# Non-spherical Hamiltonian and sphere density in the LAPW basis

## Premises and conventions

Hartree atomic units are used, and charges are counted in electrons. The electrons are non-relativistic and spin is not written. The crystal has one atom, at the origin, per cell of volume $\Omega$. The spheres of radius $R$ around the atoms do not overlap, and the rest of the cell is the interstitial region.

The spherical harmonics are orthonormal and carry the Condon–Shortley phase, so that $Y_{lm}^*=(-1)^mY_{l,-m}$. The potential is local and real. Inside the sphere it is

$$V(\mathbf r)=V_0(r)+\sum_{L\ge1,M}V_{LM}(r)Y_{LM}(\hat{\mathbf r}),\qquad V_{LM}^*=(-1)^MV_{L,-M},\tag{1}$$

with $V_0$ no more singular than $1/r$. The sum over $L\ge 1$ is the non-spherical part $V^{\rm ns}$. Sums over $l$ and $l'$ stop at $l_{\max}$.

## (a) Radial functions

Let $u_l(r)$ be the real solution, regular at the origin, of

$$h_lu_l=E_lu_l,\qquad h_l=-\frac1{2r^2}\frac{d}{dr}r^2\frac{d}{dr}+\frac{l(l+1)}{2r^2}+V_0(r),$$

at a chosen linearisation energy $E_l$. A dot denotes the energy derivative, and a prime on a function denotes the derivative with respect to its argument. Write $\langle x|y\rangle=\int_0^Rxy\,r^2dr$ and normalise $u_l$ at every energy. Differentiating the normalisation gives orthogonality:

$$\langle u_l|u_l\rangle=1,\qquad\langle u_l|\dot u_l\rangle=0,\qquad N_l\equiv\langle\dot u_l|\dot u_l\rangle.\tag{2}$$

Differentiating the radial equation gives $h_l\dot u_l=E_l\dot u_l+u_l$, and hence $\langle u_l|h_l\dot u_l\rangle-\langle\dot u_l|h_lu_l\rangle=1$. In this difference the potential and centrifugal terms cancel. The kinetic term integrates to a boundary term, which vanishes at the origin by regularity. Therefore

$$\frac{R^2}{2}\left(\dot u_lu_l'-u_l\dot u_l'\right)_{r=R}=1.\tag{3}$$

## (b) Matching coefficients

For a wave vector $\mathbf k$ and a reciprocal lattice vector $\mathbf G$, put $\mathbf K=\mathbf k+\mathbf G$. The linearised augmented plane wave (LAPW) $\phi_{\mathbf G}$ equals $\Omega^{-1/2}e^{i\mathbf K\cdot\mathbf r}$ in the interstitial region. In the sphere it is

$$\phi_{\mathbf G}=\sum_{lm}\left[A^{\mathbf G}_{lm}u_l(r)+B^{\mathbf G}_{lm}\dot u_l(r)\right]Y_{lm}(\hat{\mathbf r}).\tag{4}$$

The Rayleigh expansion in spherical Bessel functions,

$$e^{i\mathbf K\cdot\mathbf r}=4\pi\sum_{l=0}^{\infty}\sum_m i^lj_l(Kr)Y^*_{lm}(\hat{\mathbf K})Y_{lm}(\hat{\mathbf r}),$$

allows value and slope to be matched at $R$ in each channel $l\le l_{\max}$. Write

$$\begin{pmatrix}A^{\mathbf G}_{lm}\\B^{\mathbf G}_{lm}\end{pmatrix}=\frac{4\pi i^l}{\sqrt\Omega}Y^*_{lm}(\hat{\mathbf K})\begin{pmatrix}\alpha_l\\ \beta_l\end{pmatrix}.\tag{5}$$

The conditions are $\alpha_lu_l+\beta_l\dot u_l=j_l$ and $\alpha_lu_l'+\beta_l\dot u_l'=Kj_l'$, with the radial functions taken at $R$ and the Bessel functions at $KR$. By (3) their determinant is $-2/R^2$, so Cramer's rule gives

$$\alpha_l=\frac{R^2}{2}\left(Kj_l'\,\dot u_l-j_l\,\dot u_l'\right),\qquad\beta_l=\frac{R^2}{2}\left(j_l\,u_l'-Kj_l'\,u_l\right).\tag{6}$$

## (c) Gaunt integrals and selection rules

Define

$$\mathcal G^{LM}_{l'm',lm}=\int Y^*_{l'm'}\,Y_{LM}\,Y_{lm}\,d\hat{\mathbf r}.\tag{7}$$

Three conditions follow from this integral.

1. **Azimuth.** The integrand contains $e^{i(m+M-m')\varphi}$, so the integral vanishes unless $m'=m+M$. In that case the phases cancel, and $\mathcal G$ is real.
2. **Parity.** Inversion multiplies the integrand by $(-1)^{l+l'+L}$ and leaves the measure unchanged. The integral vanishes unless $l+l'+L$ is even.
3. **Triangle.** The product $Y^*_{l'm'}Y_{lm}$ is a polynomial of degree $l+l'$ in the components of $\hat{\mathbf r}$. It is therefore a combination of harmonics of degree at most $l+l'$, and is orthogonal to $Y_{LM}$ if $L>l+l'$. The same argument for the other two pairs requires $l'\le l+L$ and $l\le l'+L$.

Thus $\mathcal G$ vanishes unless

$$\boxed{|l-l'|\le L\le l+l',\qquad l+l'+L\ \text{even},\qquad m'=m+M.}\tag{8}$$

Its values follow from the standard formula in Wigner $3j$ symbols,

$$\mathcal G^{LM}_{l'm',lm}=(-1)^{m'}\sqrt{\frac{(2l'+1)(2L+1)(2l+1)}{4\pi}}\begin{pmatrix}l'&L&l\\0&0&0\end{pmatrix}\begin{pmatrix}l'&L&l\\-m'&M&m\end{pmatrix}.\tag{9}$$

The conditions (8) are necessary but not sufficient: $\mathcal G^{20}_{32,32}$ satisfies them and is zero by (9).

## (d) Non-spherical Hamiltonian

The potential $V^{\rm ns}$ adds to the Hamiltonian matrix the sphere integral $H^{\rm ns}_{\mathbf G'\mathbf G}=\int\phi^*_{\mathbf G'}V^{\rm ns}\phi_{\mathbf G}\,d^3r$. Insert (1) and (4) and use $d^3r=r^2dr\,d\hat{\mathbf r}$. Each term factorises into the angular integral (7) and one of four radial integrals,

$$I^{xy}_{l'l,LM}=\int_0^Rx_{l'}(r)\,V_{LM}(r)\,y_l(r)\,r^2dr,\qquad x,y\in\{u,\dot u\}.$$

With the subscripts $l'l,LM$ understood on every $I$, the result is

$$\boxed{\begin{aligned}H^{\rm ns}_{\mathbf G'\mathbf G}=\sum_{l'm'}\sum_{lm}\sum_{L\ge1,M}\mathcal G^{LM}_{l'm',lm}\Big[&A^{\mathbf G'*}_{l'm'}A^{\mathbf G}_{lm}I^{uu}+A^{\mathbf G'*}_{l'm'}B^{\mathbf G}_{lm}I^{u\dot u}\\+\,&B^{\mathbf G'*}_{l'm'}A^{\mathbf G}_{lm}I^{\dot uu}+B^{\mathbf G'*}_{l'm'}B^{\mathbf G}_{lm}I^{\dot u\dot u}\Big].\end{aligned}}\tag{10}$$

To check Hermiticity, conjugate (7) and the radial integrals:

$$\mathcal G^{LM}_{l'm',lm}=(-1)^M\mathcal G^{L,-M}_{lm,l'm'},\qquad\left(I^{xy}_{l'l,LM}\right)^*=(-1)^MI^{yx}_{ll',L,-M}.$$

The two signs cancel. Exchanging primed and unprimed indices and renaming $-M$ as $M$ then gives $(H^{\rm ns}_{\mathbf G'\mathbf G})^*=H^{\rm ns}_{\mathbf G\mathbf G'}$.

By (8), potential components with $L>2l_{\max}$ do not enter (10). In the d–d block the allowed values are $L=2$ and $L=4$.

## (e) Sphere density

Take a state $\psi=\sum_{\mathbf G}c_{\mathbf G}\phi_{\mathbf G}$ and define

$$A_{lm}=\sum_{\mathbf G}c_{\mathbf G}A^{\mathbf G}_{lm},\qquad B_{lm}=\sum_{\mathbf G}c_{\mathbf G}B^{\mathbf G}_{lm}.$$

In the sphere, $\psi=\sum_{lm}f_{lm}(r)Y_{lm}$ with $f_{lm}=A_{lm}u_l+B_{lm}\dot u_l$. Expand $|\psi|^2=\sum_{LM}\rho_{LM}(r)Y_{LM}$ and project on $Y_{LM}$:

$$\rho_{LM}=\sum_{lm}\sum_{l'm'}f^*_{lm}f_{l'm'}\int Y^*_{LM}Y^*_{lm}Y_{l'm'}\,d\hat{\mathbf r}.$$

The angular integral is the complex conjugate of (7), which is real. Multiplying out the radial factors gives

$$\boxed{\begin{aligned}\rho_{LM}(r)=\sum_{l'm'}\sum_{lm}\mathcal G^{LM}_{l'm',lm}\Big[&A^*_{lm}A_{l'm'}\,u_lu_{l'}+A^*_{lm}B_{l'm'}\,u_l\dot u_{l'}\\+\,&B^*_{lm}A_{l'm'}\,\dot u_lu_{l'}+B^*_{lm}B_{l'm'}\,\dot u_l\dot u_{l'}\Big].\end{aligned}}\tag{11}$$

The rules (8) apply again, so the expansion ends at $L=2l_{\max}$. With the rule $m'=m+M$ kept in both formulas, the conjugated coefficient is the primed one in (10) and the unprimed one in (11). Comparing the two formulas term by term gives

$$\sum_{\mathbf G'\mathbf G}c^*_{\mathbf G'}H^{\rm ns}_{\mathbf G'\mathbf G}c_{\mathbf G}=\sum_{L\ge1,M}\int_0^RV_{LM}\,\rho^*_{LM}\,r^2dr.\tag{12}$$

For a set of normalised states, each expanded in the basis (4), the component $\rho_{LM}$ of their total density in the sphere is the sum of (11) over those states, weighted by their occupations and $\mathbf k$-point weights.

## (f) The $L=0$ term and the charge sum rule

Since $\int Y_{LM}\,d\hat{\mathbf r}=\sqrt{4\pi}\,\delta_{L0}$, the components with $L\ge1$ carry no net charge. Orthonormality gives $\mathcal G^{00}_{l'm',lm}=\delta_{l'l}\delta_{m'm}/\sqrt{4\pi}$, so

$$\sqrt{4\pi}\,\rho_{00}=\sum_{lm}\left[|A_{lm}|^2u_l^2+2\,\mathrm{Re}(A^*_{lm}B_{lm})\,u_l\dot u_l+|B_{lm}|^2\dot u_l^2\right].$$

On radial integration the cross term vanishes by (2). The sphere charge is therefore $\sum_lQ_l$, with

$$Q_l=\sum_m\left(|A_{lm}|^2+N_l|B_{lm}|^2\right).\tag{13}$$

The interstitial integral of a plane wave is its cell integral minus its sphere integral. For a reciprocal lattice vector $\mathbf q$, the cell integral is $\Omega\,\delta_{\mathbf q0}$ and the sphere integral is $4\pi\int_0^Rj_0(qr)r^2dr=4\pi R^3j_1(qR)/(qR)$. The interstitial charge is thus

$$Q_{\rm I}=\sum_{\mathbf G'\mathbf G}c^*_{\mathbf G'}c_{\mathbf G}\,\Theta(|\mathbf G-\mathbf G'|),\qquad\Theta(q)=\delta_{q0}-\frac{4\pi R^3}{\Omega}\frac{j_1(qR)}{qR},\tag{14}$$

where $\Theta(0)=1-4\pi R^3/(3\Omega)$. Each state normalised over the cell then obeys

$$\boxed{\sum_{lm}\left(|A_{lm}|^2+N_l|B_{lm}|^2\right)+Q_{\rm I}=1.}\tag{15}$$

Equations (10), (11) and (15) hold under the stated premises for any $l_{\max}$ and any $E_l$. No step required $\psi$ to be an eigenstate.

## (g) Illustration: d charge in a model copper sphere versus $R$

**Model.** Represent copper by an fcc lattice with an assumed lattice constant $a$ = 6.8 bohr and an assumed potential $V=0$, the empty lattice. Assume $E_l$ = 1.0 hartree for every $l$, and take $l_{\max}=6$. The numbers below belong to this model and are not properties of copper. The cell volume is $\Omega=a^3/4$, and the spheres touch at $R=a/\sqrt8$ = 2.404 bohr.

**State.** At $\mathbf k=0$ take the eight vectors $\mathbf G=g(s_x,s_y,s_z)$, with $g=2\pi/a$ and $s_i=\pm1$. Their common length is $K=\sqrt3\,g$. Choose $c_{\mathbf G}=Cs_xs_y/\sqrt8$ with real $C$. For $C=1$ the unaugmented plane waves add up to

$$\psi^0=-\sqrt{8/\Omega}\,\sin gx\,\sin gy\,\cos gz.$$

This is a normalised eigenstate of $xy$ symmetry, with energy $K^2/2$ = 1.28 hartree.

**Radial functions.** With $\kappa=\sqrt{2E_l}$,

$$u_l=\frac{j_l(\kappa r)}{\sqrt{n_l(\kappa)}},\qquad n_l(\kappa)=\int_0^Rj_l^2(\kappa r)\,r^2dr=\frac{R^3}{2}\left[j_l^2-j_{l-1}j_{l+1}\right]_{\kappa R}.$$

Differentiation with respect to $E_l$ gives $\dot u_l$. Equations (2) and (6) then give $N_l$, $\alpha_l$ and $\beta_l$.

**Charges.** Seen from any one of the eight vectors, the members of the set lie at direction cosines $1,\ 1/3,\ -1/3,\ -1$. The products of the signs $s_xs_y$ in these four groups add up to $+1,\ -1,\ -1,\ +1$. Insert (5) in (13) and use the addition theorem $\sum_mY^*_{lm}(\hat{\mathbf G})Y_{lm}(\hat{\mathbf G}')=(2l+1)P_l(\hat{\mathbf G}\cdot\hat{\mathbf G}')/4\pi$, where $P_l$ is a Legendre polynomial. The odd $l$ cancel, and for even $l$

$$Q_l=C^2w_l\left(\alpha_l^2+N_l\beta_l^2\right),\qquad w_l=\frac{8\pi(2l+1)}{\Omega}\left[1-P_l(1/3)\right].$$

Since $w_0=0$, the contributing channels are $l=2,4,6$. The same grouping in (14) gives

$$Q_{\rm I}=C^2\left[\Theta(0)-\Theta(2g)-\Theta(2\sqrt2\,g)+\Theta(2\sqrt3\,g)\right].$$

The sum rule (15) fixes $C^2$. For comparison, the Rayleigh expansion gives the d charge of $\psi^0$ itself as $Q_2^0=w_2n_2(K)$.

| $R$ (bohr) | $C^2$ | $\sum_m\lvert A_{2m}\rvert^2$ | $N_2\sum_m\lvert B_{2m}\rvert^2$ | $Q_2$ | $Q_4+Q_6$ | $Q_{\rm I}$ | $Q_2^0$ |
|---|---|---|---|---|---|---|---|
| 1.6 | 1.0001 | 0.1129 | 0.00005 | 0.1129 | 0.0013 | 0.8857 | 0.1130 |
| 2.0 | 1.0011 | 0.3478 | 0.00051 | 0.3483 | 0.0115 | 0.6403 | 0.3490 |
| 2.4 | 1.0067 | 0.7208 | 0.00291 | 0.7237 | 0.0598 | 0.2165 | 0.7255 |

At all three radii $Q_2$ agrees with $Q_2^0$ to within one per cent. From the smallest sphere to the largest, $Q_2$ grows by a factor of 6.41 while $Q_{\rm I}$ falls. The state $\psi^0$ does not depend on $R$, yet $dQ_2^0/dR=w_2R^2j_2^2(KR)\ge0$. The d charge is therefore a property of the state and the chosen sphere together.

The growth of the d charge with the sphere is shown in the figure, where the curves are $Q_2^0$ and the interstitial charge of the fixed state $\psi^0$ for $a$ = 6.8 bohr. The points are the LAPW values from the table, with $E_l$ = 1.0 hartree, and lie close to the curves. As $R$ increases, most of the charge that leaves the interstitial region is counted as d charge.

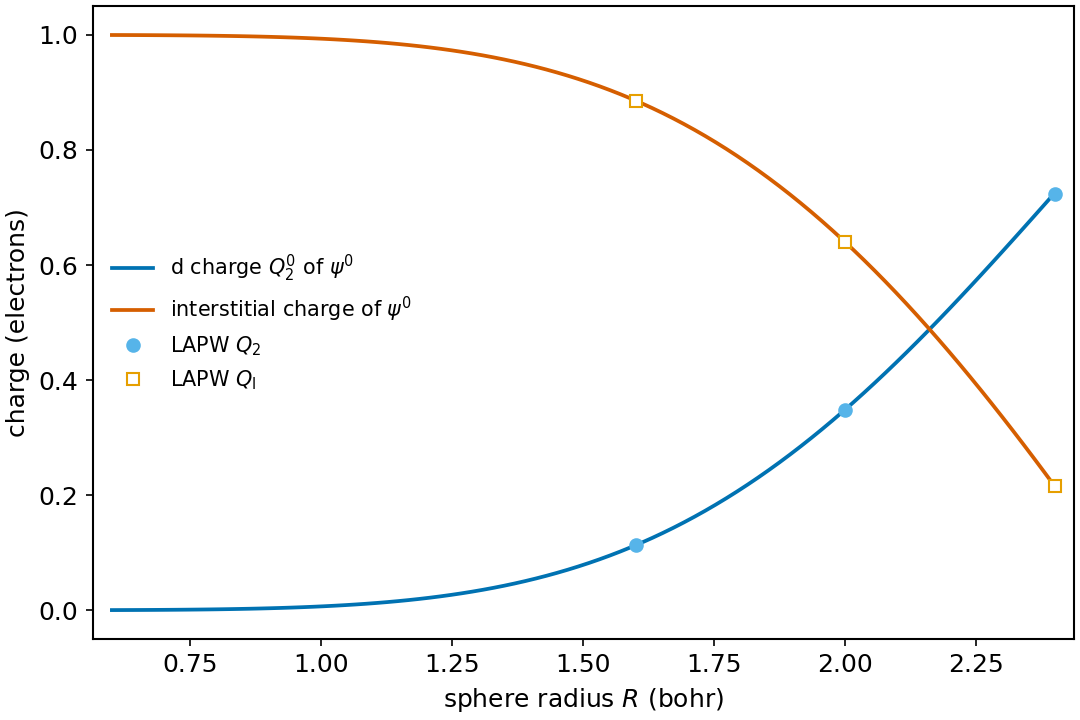

**Non-spherical term.** By (5), the d part of this state has $f_{2,-2}=-f_{22}$, and its other components vanish. Equation (9) gives $\mathcal G^{40}_{22,22}=1/(14\sqrt\pi)$ and $\mathcal G^{44}_{22,2\,-2}=\sqrt{5/(14\pi)}$. The d–d parts of (11) with $L=4$ are then

$$\rho_{40}^{dd}=\frac{|f_{22}|^2}{7\sqrt\pi},\qquad\rho_{4,\pm4}^{dd}=-\sqrt{\frac{5}{14\pi}}\,|f_{22}|^2,\qquad 2\int_0^R|f_{22}|^2r^2dr=Q_2.$$

Add an assumed cubic perturbation, independent of $r$ inside the sphere, with $V_{40}=v$, $V_{4,\pm4}=\sqrt{5/14}\,v$ and $v$ = 0.01 hartree. By (12), the d–d contribution to its expectation value is

$$\Delta E_{dd}=\frac{vQ_2}{\sqrt\pi}\left(\frac1{14}-\frac5{14}\right)=-\frac{2vQ_2}{7\sqrt\pi}.$$

At $R$ = 2.4 bohr, where the model's d charge is $Q_2$ = 0.724, this is −31.7 meV.